Appendix A. Flux, diffusivity and time to saturation inferred from a boron predeposition

A.1 Model

Silicon fills the half-space x > 0 and contains no boron at time t = 0. From then on it is held at 1000 °C in a stream of BCl₃ in hydrogen. The boron concentration is C(x,t), its surface value is C_s(t) = C(0,t), and the flux into the silicon is J(t) = −D ∂C/∂x at x = 0, counted positive inward. The dose Q(t) is the dissolved boron per unit area. It is the integral of C over x, and by conservation of atoms it equals the integral of J over time. Four premises define the model and the range of validity of the results.

1. Boron obeys ∂C/∂t = D ∂²C/∂x² with a diffusivity D that is independent of concentration, position and time, and C vanishes far from the surface.

2. The surface does not move: silicon is neither etched, deposited nor oxidised.

3. The gas supplies boron at a constant flux F, in atoms per unit area and time. While C_s is below the solubility limit C_sol, every supplied atom enters the silicon and stays there, so that J = F. This is the supply-limited regime.

4. Once C_s has reached C_sol, it stays at that value as long as the flux needed to hold it there does not exceed F. The surplus does not dissolve, does not count towards Q and does not hinder the entry of boron.

The parameters F, D and C_sol are unknown. They are to be inferred together with the time t* at which the surface saturates and the dose Q* = Q(t*), each with its error.

A.2 Data

Six wafers are exposed to the same gas for different times, and the surface concentration and the dose are read for each. The readings in Table A1 were made for this exercise and are rounded to three figures, as data would be. The values inferred from them belong to the model and are not measured properties of boron in silicon or of a BCl₃ process.

Table A1. Readings made for the exercise.

Wafer | t (s) | C_s (cm⁻³) | Q (cm⁻²)
1 | 120 | 5.17 × 10¹⁹ | 5.91 × 10¹³
2 | 240 | 6.92 × 10¹⁹ | 1.23 × 10¹⁴
3 | 480 | 1.03 × 10²⁰ | 2.42 × 10¹⁴
4 | 960 | 1.40 × 10²⁰ | 4.74 × 10¹⁴
5 | 3000 | 1.85 × 10²⁰ | 1.25 × 10¹⁵
6 | 6000 | 1.78 × 10²⁰ | 1.82 × 10¹⁵

Logarithms are natural and are taken of numerical values in the units of the table. The relative error of a quantity means the standard deviation of its logarithm, quoted in percent. The logarithm of each reading is taken to differ from that of the true value by the sum of two terms. The first is a random error ε, drawn afresh for each reading, with standard deviation σ_C = 3 % for concentrations and σ_Q = 2 % for doses. The second is a calibration error shared by a whole column: k_C for the concentrations, with standard deviation s_C = 10 %, and k_Q for the doses, with standard deviation s_Q = 5 %. All these errors are Gaussian, have zero mean and are mutually independent. The times are taken as free of error, except in the last paragraph of Section A.6.

A.3 The forward problem

The function G(x,t) = exp(−x²/(4Dt))/√(πDt) solves the diffusion equation, has zero slope at x = 0 and has unit integral over x > 0. It therefore describes a unit dose placed at the surface at t = 0. The dose J(τ)dτ that enters at time τ spreads in the same way, and superposition gives

C(x,t) = ∫₀ᵗ J(τ) G(x, t − τ) dτ.   (A1)

For J = F the integral is

C(x,t) = 2F √(t/(πD)) exp(−x²/(4Dt)) − (Fx/D) erfc(x/(2√(Dt))),   (A2)

since this expression vanishes as t → 0 and has the time derivative FG. Its gradient obeys −D ∂C/∂x = F erfc(x/(2√(Dt))), which equals F at the surface and is positive at every depth. The concentration thus falls with depth, and the solubility limit is reached first at x = 0. In the supply-limited regime

C_s(t) = 2F √(t/(πD)) = B√t,   Q(t) = Ft,   (A3)

where B = 2F/√(πD). Setting C_s = C_sol gives the time to saturation and the dose at that time:

t* = (C_sol/B)² = πD C_sol²/(4F²),   Q* = Ft* = πD C_sol²/(4F).   (A4)

After t* the surface concentration is known and the flux is not, so (A1) has to be inverted. Write (A1) at x = 0 and time t′, multiply by 1/√(t − t′) and integrate over t′ from 0 to t. When the order of integration is exchanged, the inner integral is that of 1/√((t − t′)(t′ − τ)) over τ < t′ < t, which equals π. The remaining integral of J is the dose, and so

Q(t) = √(D/π) ∫₀ᵗ C_s(t′) dt′/√(t − t′).   (A5)

For t > t* define an angle θ between 0 and π/2 by

sin²θ = t*/t,   (A6)

and substitute t′ = t sin²φ, so that dt′/√(t − t′) = 2√t sin φ dφ. The surface concentration is B√t sin φ for φ < θ and C_sol = B√t sin θ for φ > θ. The first range contributes Bt(θ − sin θ cos θ) to the integral in (A5), and the second contributes 2Bt sin θ cos θ. With B√(D/π) = 2F/π the sum becomes

Q(t) = (Ft/π)(2θ + sin 2θ),   t ≥ t*.   (A7)

At t = t* the angle is π/2 and (A7) returns Ft*. Differentiation, with dθ/dt = −tan θ/(2t) from (A6), gives the flux

J(t) = 2Fθ/π.   (A8)

This lies between 0 and F for all t > t*. The supply therefore suffices to keep the surface saturated, and premise 4 applies at all later times.

A.4 What each column determines

Two changes of scale show which parameters can be separated. Replacing F by λF and D by λ²D, with λ > 0, leaves B and t* unchanged. It leaves the whole curve C_s(t) unchanged as well, and multiplies Q(t) by λ. Replacing C_sol by μC_sol and D by D/μ², with μ > 0, leaves F and t* unchanged. By (A3) and (A7) it leaves the whole curve Q(t) unchanged, and it multiplies C_s(t) by μ.

It follows that neither column of Table A1 can fix D without the other. The concentrations determine B and C_sol, and the doses determine F and t*. The time t* is invariant under both changes, so it can be found from either column without knowledge of that column's calibration. The calibration errors act as these same two changes, with λ = exp(k_Q) and μ = exp(k_C).

A.5 Estimates

Each wafer must first be assigned to a regime. By (A3), the ratios C_s/√t and Q/t are constant before saturation. After saturation the first falls because C_s is constant, and the second falls because J < F.

Table A2. Ratios formed from the readings.

Wafer | C_s/√t (cm⁻³ s^(−1/2)) | Q/t (cm⁻² s⁻¹)
1 | 4.72 × 10¹⁸ | 4.92 × 10¹¹
2 | 4.47 × 10¹⁸ | 5.12 × 10¹¹
3 | 4.70 × 10¹⁸ | 5.04 × 10¹¹
4 | 4.52 × 10¹⁸ | 4.94 × 10¹¹
5 | 3.38 × 10¹⁸ | 4.17 × 10¹¹
6 | 2.30 × 10¹⁸ | 3.03 × 10¹¹

In each column the first four ratios lie within two random standard deviations of their geometric mean, and the last two lie more than five below it. The concentrations of wafers 5 and 6 agree within √2 σ_C, the random error of their ratio. We therefore assign the n = 4 early wafers to the supply-limited regime and the m = 2 late wafers to the saturated regime. The two late doses are held back for Section A.7.

The other ten readings form three groups, each of which measures one constant with equal random errors. Least squares in the logarithms then gives the mean of each group:

ln B = (1/n) Σ ln(C_s,i/√t_i),   ln F = (1/n) Σ ln(Q_i/t_i),   ln C_sol = (1/m) Σ ln C_s,j,   (A9)

where i runs over the early wafers and j over the late ones. The results are B = 4.60 × 10¹⁸ cm⁻³ s^(−1/2), F = 5.01 × 10¹¹ cm⁻² s⁻¹ and C_sol = 1.81 × 10²⁰ cm⁻³. The definition of B and (A4) then give

D = 4F²/(πB²) = 1.51 × 10⁻¹⁴ cm²/s,
t* = (C_sol/B)² = 1560 s,
Q* = Ft* = 7.79 × 10¹⁴ cm⁻².   (A10)

The inferred t* lies between the exposure times of wafers 4 and 5, as the assignment requires.

A calibration error shifts every member of a group and the group's mean by the same amount, so it drops out of the residuals. The sum of the squared logarithmic residuals, each divided by σ_C² or σ_Q² as appropriate, therefore follows a χ² distribution with 10 − 3 = 7 degrees of freedom, whose mean is 7 and whose standard deviation is √14. The readings give χ² = 6.0, within one standard deviation of that mean.

A.6 Propagation of the errors

Let δ denote estimate minus true value, and write b = δ ln B, p = δ ln C_sol and f = δ ln F. From (A9),

b = k_C + ε̄₁,   p = k_C + ε̄₂,   f = k_Q + ε̄₃.   (A11)

Here ε̄₁, ε̄₂ and ε̄₃ are the mean random errors of the early concentrations, the late concentrations and the early doses. They are independent and have the variances σ_C²/n, σ_C²/m and σ_Q²/n. The relations (A10) are products of powers, so their logarithms are linear in b, p and f, and no expansion in small errors is needed:

δ ln D = 2(f − b) = 2(k_Q − k_C + ε̄₃ − ε̄₁),
δ ln t* = 2(p − b) = 2(ε̄₂ − ε̄₁),
δ ln Q* = f + 2(p − b) = k_Q + ε̄₃ + 2(ε̄₂ − ε̄₁).   (A12)

Both calibration errors enter D doubled, neither enters t*, and that of the dose enters Q* once. The variances of independent terms add, which gives

Var ln F = s_Q² + σ_Q²/n,
Var ln C_sol = s_C² + σ_C²/m,
Var ln D = 4(s_Q² + s_C²) + 4(σ_Q² + σ_C²)/n,
Var ln t* = 4σ_C²(1/n + 1/m),
Var ln Q* = s_Q² + σ_Q²/n + 4σ_C²(1/n + 1/m).   (A13)

Table A3. Estimates from ten readings and their relative errors. The random and calibration parts add in quadrature.

Quantity | Estimate | Random (%) | Calibration (%) | Total (%)
F (cm⁻² s⁻¹) | 5.01 × 10¹¹ | 1.0 | 5.0 | 5.1
C_sol (cm⁻³) | 1.81 × 10²⁰ | 2.1 | 10.0 | 10.2
D (cm²/s) | 1.51 × 10⁻¹⁴ | 3.6 | 22.4 | 22.6
t* (s) | 1560 | 5.2 | 0 | 5.2
Q* (cm⁻²) | 7.79 × 10¹⁴ | 5.3 | 5.0 | 7.3

A relative error σ corresponds to an interval from exp(−σ) to exp(σ) times the estimate. For D this runs from 1.2 × 10⁻¹⁴ to 1.9 × 10⁻¹⁴ cm²/s, and for t* from 1480 to 1640 s. On the logarithmic scale t* lies 9.3 standard deviations above the time of wafer 4 and 12.6 below that of wafer 5, so its error does not put the assignment of regimes in doubt.

The estimates of F, D and C_sol are correlated, because D is built from the readings that give F and shares a calibration with C_sol. From (A11) and (A12),

Cov(ln F, ln D) = 2 Var ln F,   Cov(ln D, ln C_sol) = −2s_C²,   Cov(ln F, ln C_sol) = 0.   (A14)

The first two correspond to correlation coefficients of 0.45 and −0.86. If t* is evaluated as πD C_sol²/(4F²), its error is δ ln D + 2 δ ln C_sol − 2 δ ln F, with the variance

Var ln t* = Var ln D + 4 Var ln C_sol + 4 Var ln F + 4 Cov(ln D, ln C_sol) − 4 Cov(ln F, ln D).   (A15)

Inserting (A14) cancels every term in s_C, s_Q and σ_Q and restores the fourth line of (A13). Treating the three parameters as independent would drop the last two terms and give a relative error of 32 %, which is 6.2 times the correct one. The parameters in Table A3 must therefore be accompanied by their covariances when they are used to compute t*.

Equation (A13) also shows what further wafers would achieve. They cannot bring the error of D below its calibration part of 22 %, whereas the error of t* tends to zero as n and m both grow. Since (n + m)(1/n + 1/m) = 4 + (n − m)²/(nm), a fixed even number of wafers gives the smallest error in this estimate of t* when it is divided equally between the two regimes.

An error of the clock carries through differently. Suppose that the flux begins a time t_d after the nominal start, with t_d shorter than the first exposure and with no wafer changing regime. The true exposures are then t_i − t_d, while (A9) is evaluated with t_i. Define

η = −(1/n) Σ ln(1 − t_d/t_i),   (A16)

which is positive. By (A3) the delay contributes b = −η/2, f = −η and p = 0, and (A12) gives δ ln D = −η, δ ln t* = η and δ ln Q* = 0. The saturation dose is unaffected because the times cancel in F/B². An assumed delay of 5 s gives η = 2.0 %, so that D comes out too small and t* too large by that amount on the logarithmic scale, which is less than the random error of either.

A.7 The time to saturation from the doses

The two late doses have not yet been used. For each of them form r = Q/(Ft), the fraction of the supplied boron that has dissolved, with F from (A9). Equations (A6) and (A7) give

r = (2θ + sin 2θ)/π,   t* = t sin²θ.   (A17)

The derivative dr/dθ = (4/π)cos²θ is positive for θ < π/2, and r rises from 0 to 1 as θ goes from 0 to π/2. Each r between 0 and 1 thus yields a single angle and a single value of t*.

At fixed t, d ln t* = 2 cot θ dθ and d ln r = 4 cos²θ dθ/(2θ + sin 2θ). Their ratio is the factor by which an error in r is magnified, to first order in the errors:

δ ln t* = K δ ln r,   K = 1 + 2θ/sin 2θ.   (A18)

Because sin 2θ < 2θ, the factor K exceeds 2. It tends to 2 for t ≫ t* and diverges as t approaches t* from above, so a dose read just after saturation constrains t* poorly. The calibration error k_Q cancels in r, which leaves δ ln r_j = ε_j − ε̄₃, where ε_j is the random error of the dose of wafer j. The two estimates of ln t* share the term ε̄₃, and their variances and covariance are

V_jj = K_j² σ_Q²(1 + 1/n),   V₅₆ = K₅K₆ σ_Q²/n.   (A19)

Table A4. Saturation time from each late dose.

Wafer | r | θ (rad) | t* (s) | K | Relative error (%)
5 | 0.832 | 0.808 | 1570 | 2.62 | 5.9
6 | 0.606 | 0.520 | 1480 | 2.21 | 4.9

A mean of the two logarithms with the weights w for wafer 5 and 1 − w for wafer 6 has the variance

V_Q = w²V₅₅ + (1 − w)²V₆₆ + 2w(1 − w)V₅₆.   (A20)

Setting its derivative with respect to w to zero gives w = (V₆₆ − V₅₆)/(V₅₅ + V₆₆ − 2V₅₆) = 0.39. The doses then yield t* = 1520 s with a relative error of 4.1 %.

This estimate uses no concentration, and the estimate of t* in (A10) uses no dose, so the two are independent. Write V_C for the variance of ln t* in (A13). Under the four premises the difference of the two logarithms has zero mean and the variance V_C + V_Q. The observed difference is 0.40 times its standard deviation. Within the errors, the time at which the surface concentration stops rising thus agrees with the time at which the dose begins to fall behind the supply, as premise 4 requires.

The twelve readings are compared with the model in the figure, which shows C_s/C_sol and Q/(Ft) against time for F and C_sol from (A9) and t* = 1560 s from (A10). Before t* the surface concentration rises as √t and all the supplied boron dissolves; after t* the concentration stays at C_sol and the dissolved fraction falls according to (A7). The two late doses were not used to fix the curves, yet they lie close to the falling branch.

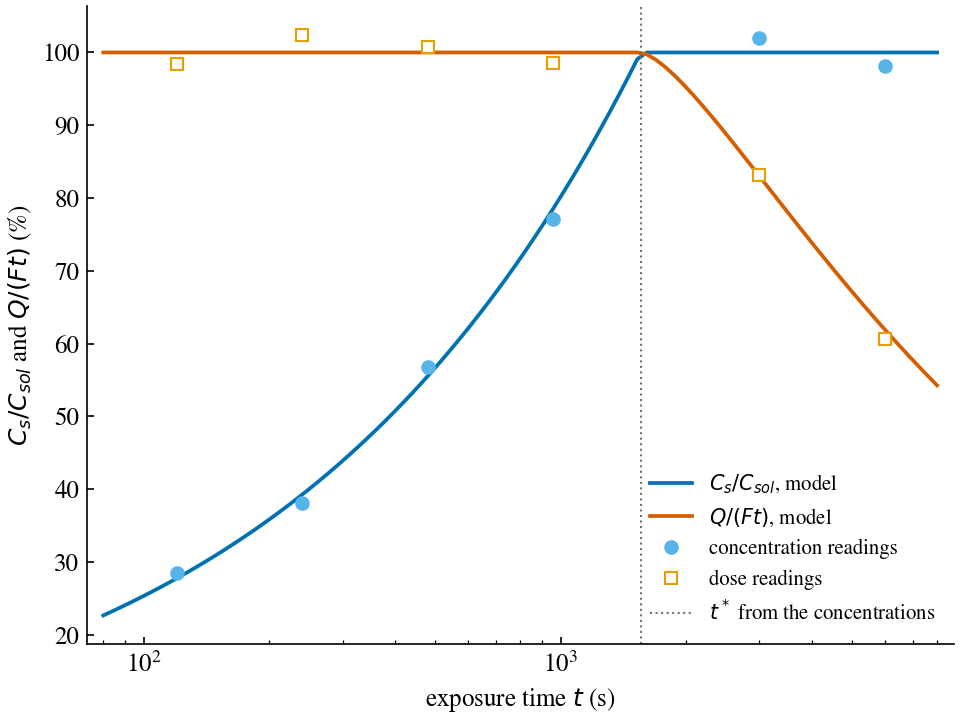

The two independent estimates are combined by minimising the variance again. The logarithm from the concentrations receives the weight W = V_Q/(V_C + V_Q) = 0.39, that from the doses receives 1 − W, and the combined variance is V = V_C V_Q/(V_C + V_Q). In the corresponding dose Ft*, the error ε̄₃ enters ln F with the coefficient 1 and the combined ln t* with the coefficient −(1 − W)K̄, where K̄ = wK₅ + (1 − w)K₆. Hence

Var ln Q* = Var ln F + V − 2(1 − W)K̄ σ_Q²/n.   (A21)

With all twelve readings used in this way, the surface of the model reaches the solubility limit at t* = 1530 s, with a relative error of 3.2 %, when the dose is Q* = 7.67 × 10¹⁴ cm⁻², with a relative error of 5.8 %.